Take a model d shell with every spin-up orbital full and every spin-down orbital empty: its holes carry spin but no orbital moment. We excite 2p electrons into it with the two circular polarizations, $I_+$ and $I_-$, neglecting spin-orbit coupling in the d shell. How does light, which doesn't act on spin, detect these holes?

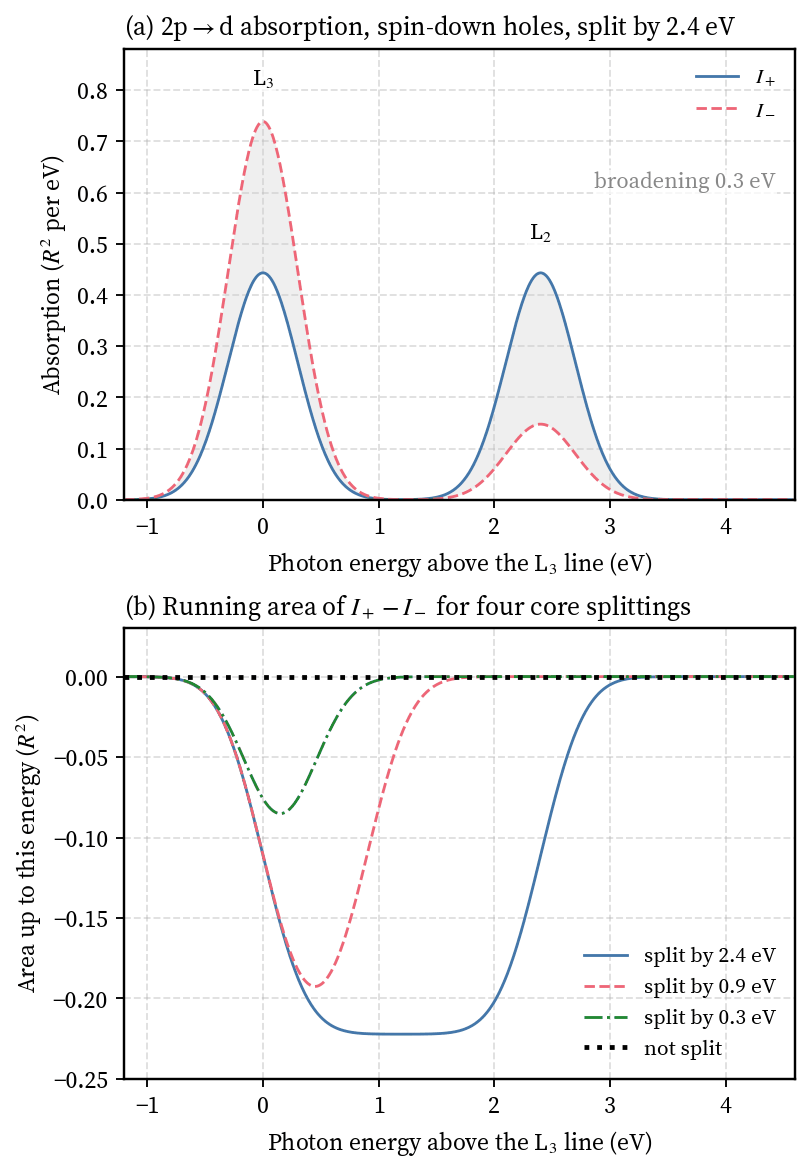

Start at L₃ in the upper panel. The dashed peak stands about 0.30 above the solid one. At L₂ the gap is the same, but the order has reversed. Core spin-orbit coupling ties spin to orbital motion, with opposite sense in the two levels.

Now turn the gap into an area. A Gaussian of width 0.3 eV has area $0.3\sqrt{2\pi}\approx0.75$ eV times its height. Multiply, give the L₃ result its minus sign, and find it on the blue plateau below. Then follow blue through L₂: the spin signal is repaid in full.

Next, bring the edges together: blue, salmon, green. The holes haven't changed, yet the dip shrinks, because L₂ begins repaying before L₃ has finished.

Finally, the dotted line: without splitting, the cancellation happens at every energy. A 1s shell has no orbital moment to split it, so a K edge starts here. Spin needs a core splitting, though not separate peaks: even green still dips.